Dear Clara,

For the reaction M + O₂ = MO₂, with M = Si or Ge, the Ellingham line gets steeper by H_M/T_M where the element melts and less steep by H_ox/T_ox where the oxide melts. The value of ΔG° has no step at either temperature. The six problems below derive this and apply it to the melting of hexagonal GeO₂ at 1388 K.

Conventions. ΔG°, ΔH° and ΔS° are products minus reactants per mole of O₂, hence per mole of M and per mole of MO₂. The standard pressure is p° = 1 bar, and O₂ is an ideal gas. M and MO₂ are pure, each has one solid form in the range considered, and each melts to a liquid of its own composition. The line follows the stable phase of each. H_M and H_ox are the positive molar enthalpies of fusion at the respective melting temperatures T_M and T_ox, which differ. The symbol δX means X just above a melting temperature minus X just below it.

PROBLEM 1. What do the slope and the intercept of the line mean?

Let μ, h and s be the standard molar Gibbs energy, enthalpy and entropy of a substance. Find the slope of ΔG° against T, and the value at which the tangent drawn at T meets the axis T = 0.

Solution. By definition

ΔG° = μ(MO₂) − μ(M) − μ(O₂).

At constant pressure dμ = −s dT for each substance, so

dΔG°/dT = −ΔS° = s(M) + s(O₂) − s(MO₂).

The element's entropy enters the slope with a plus sign, the oxide's with a minus sign. Following the tangent from T back to zero subtracts T times the slope:

ΔG° − T(−ΔS°) = ΔG° + TΔS° = ΔH°.

The intercept of the tangent is therefore the reaction enthalpy at T.

PROBLEM 2. What jumps when one substance melts?

A pure substance melts at T_f with enthalpy of fusion H > 0. Find δμ, δh and δs.

Solution. Solid and liquid coexist at T_f, so their μ are equal and δμ = 0. The enthalpy jumps by δh = H, by the definition of H. Since μ = h − Ts in each phase,

0 = δμ = H − T_f δs, hence δs = H/T_f.

The liquid has the larger entropy, so its μ falls faster with T. Just above T_f it has the lower μ and is the stable phase.

PROBLEM 3. How does the line bend?

Find the jumps of ΔG°, of its slope and of its tangent's intercept at T_M and at T_ox.

Solution. At T_M the entropies of O₂ and of the oxide are continuous, and s(M) rises by H_M/T_M. At T_ox the entropies of O₂ and of the element are continuous, and s(MO₂) rises by H_ox/T_ox. Inserting this in the slope of Problem 1 gives

at T_M:   δ(dΔG°/dT) = +H_M/T_M
at T_ox:  δ(dΔG°/dT) = −H_ox/T_ox.

Every μ is continuous by Problem 2, so δ(ΔG°) = 0 at both temperatures. The intercept ΔH° contains −h(M) and +h(MO₂), and so it jumps by −H_M at T_M and by +H_ox at T_ox. The tangent turns about the melting point: a steeper line meets the axis T = 0 lower down.

PROBLEM 4. How far does the line leave its old course?

Above T_f, compare the μ of the liquid with that of the solid continued beyond its melting point. Take the difference of their molar heat capacities, Δc = c(liquid) − c(solid), as constant.

Solution. At temperature T the liquid exceeds the solid in enthalpy by H + Δc(T − T_f) and in entropy by H/T_f + Δc ln(T/T_f). The difference D = μ(liquid) − μ(solid) is the first minus T times the second:

D(T) = H(1 − T/T_f) + Δc[T − T_f − T ln(T/T_f)].

Its derivatives are

dD/dT = −H/T_f − Δc ln(T/T_f),
d²D/dT² = −Δc/T.

At T_f this gives D = 0 and dD/dT = −H/T_f, whatever Δc is. The heat capacities thus change the curvature beyond the kink and leave the kink itself as it was.

Above T_ox the line lies at its continued solid-oxide course plus D_ox. Above T_M it lies at its continued solid-element course minus D_M. Just above the respective melting point D is negative, so melting of the oxide puts the line below its old course and melting of the element puts it above.

PROBLEM 5. What does your oxygen gauge see?

Let p be the partial pressure of O₂ in equilibrium with M and MO₂, both held at total pressure p°. Find the kinks in a plot of ln(p/p°) against 1/T.

Solution. Equilibrium requires

μ(MO₂) = μ(M) + μ(O₂) + RT ln(p/p°), hence ln(p/p°) = ΔG°/(RT).

Differentiating with dΔG°/dT = −ΔS° gives

d ln(p/p°)/dT = −(TΔS° + ΔG°)/(RT²) = −ΔH°/(RT²).

Because d(1/T) = −dT/T², the slope against 1/T is ΔH°/R. On heating, it jumps by −H_M/R at T_M and by +H_ox/R at T_ox. The pressure itself is continuous. If you fit the slope on each side of T_ox and extrapolate both fits to T_ox, the hotter slope minus the colder one, times R, is H_ox.

Continuing the solid-oxide line above T_ox gives a pressure p_ext instead of p. By Problem 4,

p/p_ext = exp[D_ox/(RT)].

For Δc = 0 the exponent is (H_ox/R)(1/T − 1/T_ox).

PROBLEM 6. The Ge/GeO₂ line at the melting of hexagonal GeO₂

Set T_ox = 1388 K. For the remaining data use a model couple with these assumed parameters:

element melting temperature T_M = 1200 K
element enthalpy of fusion H_M = 35 kJ/mol
oxide enthalpy of fusion H_ox = 15 kJ/mol
line with both condensed phases solid: ΔG° = −Q + BT, with Q = 550 kJ/mol and B = 180 J/(mol K)

Assume also Δc = 0 for both substances, so that every segment is straight. Find the slopes, the value of ΔG° and the oxygen pressure at T_ox, and the error made by continuing the solid-oxide line to 1450 K.

Solution. In the model T_M lies below T_ox, so the element is already liquid when the oxide melts. The first kink raises the slope by

H_M/T_M = 29.2 J/(mol K),

and the second lowers it by

H_ox/T_ox = 10.8 J/(mol K).

The three segments are then:

solid Ge, solid GeO₂: slope 180.0 J/(mol K), intercept -550.0 kJ/mol
liquid Ge, solid GeO₂: slope 209.2 J/(mol K), intercept -585.0 kJ/mol
liquid Ge, liquid GeO₂: slope 198.4 J/(mol K), intercept -570.0 kJ/mol

At the oxide's melting point the slope loses 5.2 percent of its value. The last segment is still steeper than the first, because in this model H_M/T_M exceeds H_ox/T_ox.

The two changes of slope, up at T_M and down at T_ox, are plotted for the model after subtracting the all-solid line −Q + BT, with H_M = 35 kJ/mol, H_ox = 15 kJ/mol and Δc = 0. The difference leaves zero at T_M = 1200 K and rises less steeply above T_ox = 1388 K, without a step at either temperature. Above T_ox it falls increasingly below the continued solid-oxide line, but it keeps rising, so the last segment is steeper than the first.

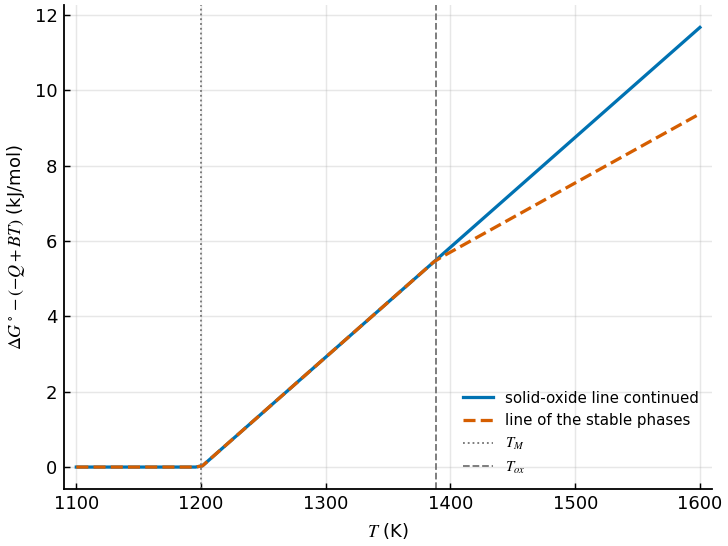

To find the height of the kink, go along the line. At T_M it stands at −Q + B T_M = -334.0 kJ/mol. Climbing from there to T_ox with the middle slope gives

ΔG°(T_ox) = -294.7 kJ/mol.

The third segment, evaluated at T_ox from its own slope and intercept, gives the same value, so the line is continuous. The equilibrium oxygen pressure there is

p/p° = exp[ΔG°(T_ox)/(R T_ox)] = 8.1 × 10⁻¹².

At 1450 K the true line of the model differs from the continued solid-oxide line by

D_ox = H_ox(1 − T/T_ox) = −0.67 kJ/mol,

which gives p/p_ext = 0.946. Ignoring the melting of the oxide therefore makes the predicted oxygen pressure too high.

The sign of the kink at 1388 K follows from H_ox > 0 alone, under the conventions above: on heating, the Ge/GeO₂ line bends downward there, by H_ox/T_ox in slope and by nothing in height. Its size in J/(mol K), the pressure and the error belong to the assumed parameters of the model.